\section*{Question}

A model contact-metal film grows on its own (111) surface at 100~K. The diffusion barrier entered in a simulation is too high by $\delta=$ 20~meV. The critical nucleus size, the number of atoms in the largest unstable cluster, is assumed to be $i=1$. Let $R$ be the island density with the wrong barrier divided by that with the correct barrier, at equal temperature, flux and coverage.

Predict how $R$ responds to each change below, made alone and in both simulations where it applies to both:
\begin{enumerate}
\item[(a)] the temperature is raised to 125~K;
\item[(b)] the barrier error changes sign;
\item[(c)] the critical size becomes $i=2$;
\item[(d)] the flux is multiplied by 10.
\end{enumerate}

\section*{Solution}

\textbf{Premises.} Densities are per surface site, the flux $F$ is in monolayers per time, and $D=D_0e^{-E_d/kT}$ is the hopping rate. Condensation is complete, diffusion is isotropic, and islands do not coalesce. Stable islands, of density $N$, capture adatoms, of density $n_1$, as fast as they arrive. Critical clusters have density $C_i n_1^i$, where $C_i$ contains their binding energy and $C_1=1$. The capture numbers $\sigma$ and $\sigma_i$ are constant. The barrier error leaves $D_0$, $C_i$ and the capture numbers unchanged.

\textbf{Scaling.} Adatom balance and nucleation give
\begin{equation}
F=\sigma D n_1N,\qquad \frac{dN}{dt}=\sigma_i D C_i n_1^{i+1}.
\end{equation}
Eliminating $n_1$ and integrating from $N=0$ to coverage $\theta=Ft$ gives
\begin{equation}
N=\left[\frac{(i+2)\,\sigma_iC_i\,\theta}{\sigma^{i+1}}\right]^{1/(i+2)}\left(\frac{F}{D}\right)^{i/(i+2)}.
\end{equation}
Replacing $E_d$ by $E_d+\delta$ multiplies $D$ by $e^{-\delta/kT}$. The bracket cancels in the ratio, so
\begin{equation}
R=\exp\!\left[\frac{i\,\delta}{(i+2)kT}\right].
\end{equation}

\textbf{Reasoning.} A barrier that is too high slows the adatoms. Their density rises, more islands nucleate, and $R>1$.
\begin{enumerate}
\item[(a)] Heating reduces $\delta/kT$, so $R$ falls towards 1.
\item[(b)] A barrier that is too low speeds up the adatoms, so $R$ drops below 1.
\item[(c)] The exponent $i/(i+2)$ grows from $1/3$ to $1/2$, so $R$ rises.
\item[(d)] The flux multiplies both densities by the same factor, so $R$ does not change.
\end{enumerate}

\textbf{Calculation.} In the initial state
\begin{equation}
R_0=e^{\delta/(3kT)}=2.17.
\end{equation}
The changed values are as follows.

\begin{center}
\begin{tabular}{llll}
Change & New $R$ & Value & $R/R_0$\\
\hline
(a) temperature & $e^{\delta/(3kT_a)}$ & 1.86 & 0.857\\
(b) sign of error & $e^{-\delta/(3kT)}=1/R_0$ & 0.461 & 0.213\\
(c) critical size & $e^{\delta/(2kT)}=R_0^{3/2}$ & 3.19 & 1.47\\
(d) flux & $e^{\delta/(3kT)}=R_0$ & 2.17 & 1\\
\end{tabular}
\end{center}

Here $T_a=$ 125~K. In (d) each island density rises by the factor 10$^{1/3}=$ 2.15, although their ratio stays fixed.

The plot below shows $R$ against the barrier error $\delta$ for $i=1$ at 100~K and 125~K, and for $i=2$ at 100~K; the vertical lines mark errors of equal size and opposite sign. All three curves pass through $R=1$ at $\delta=0$. For a barrier that is too high, heating lowers $R$ and the larger critical size raises it, while for one that is too low the order of the curves is reversed.

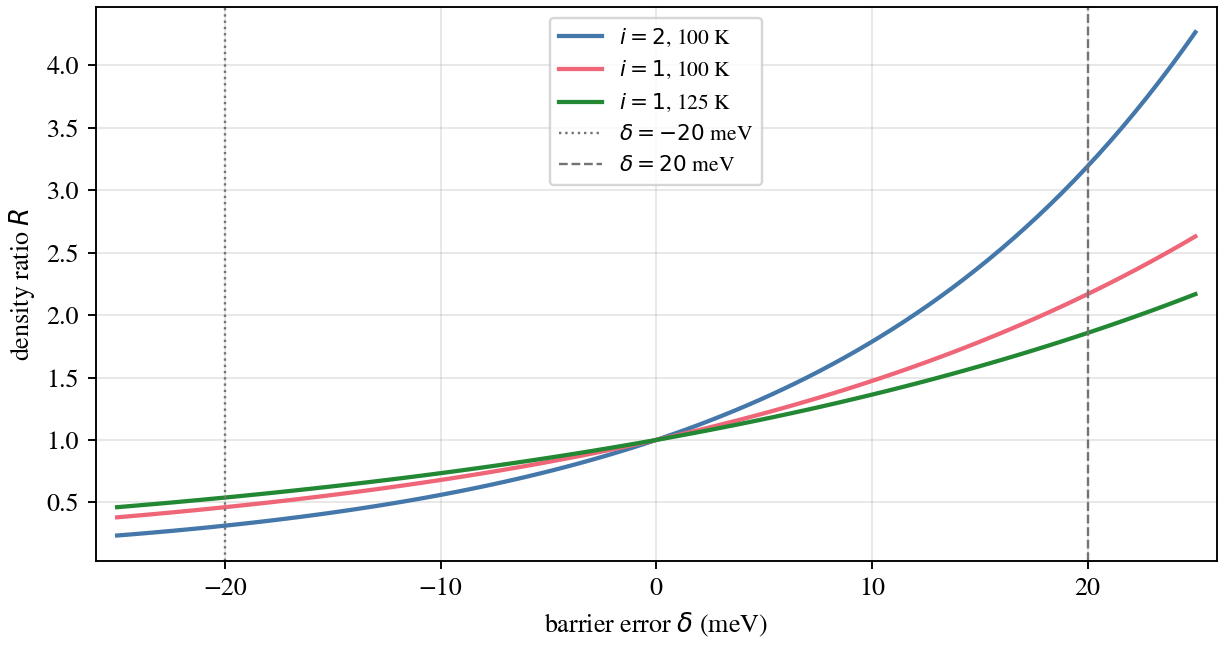

\textbf{Answer.} The factor $R$ decreases in (a) and (b), increases in (c), and is unchanged in (d). These values belong to the model with the stated critical sizes; in (a), $i=1$ is retained at the higher temperature.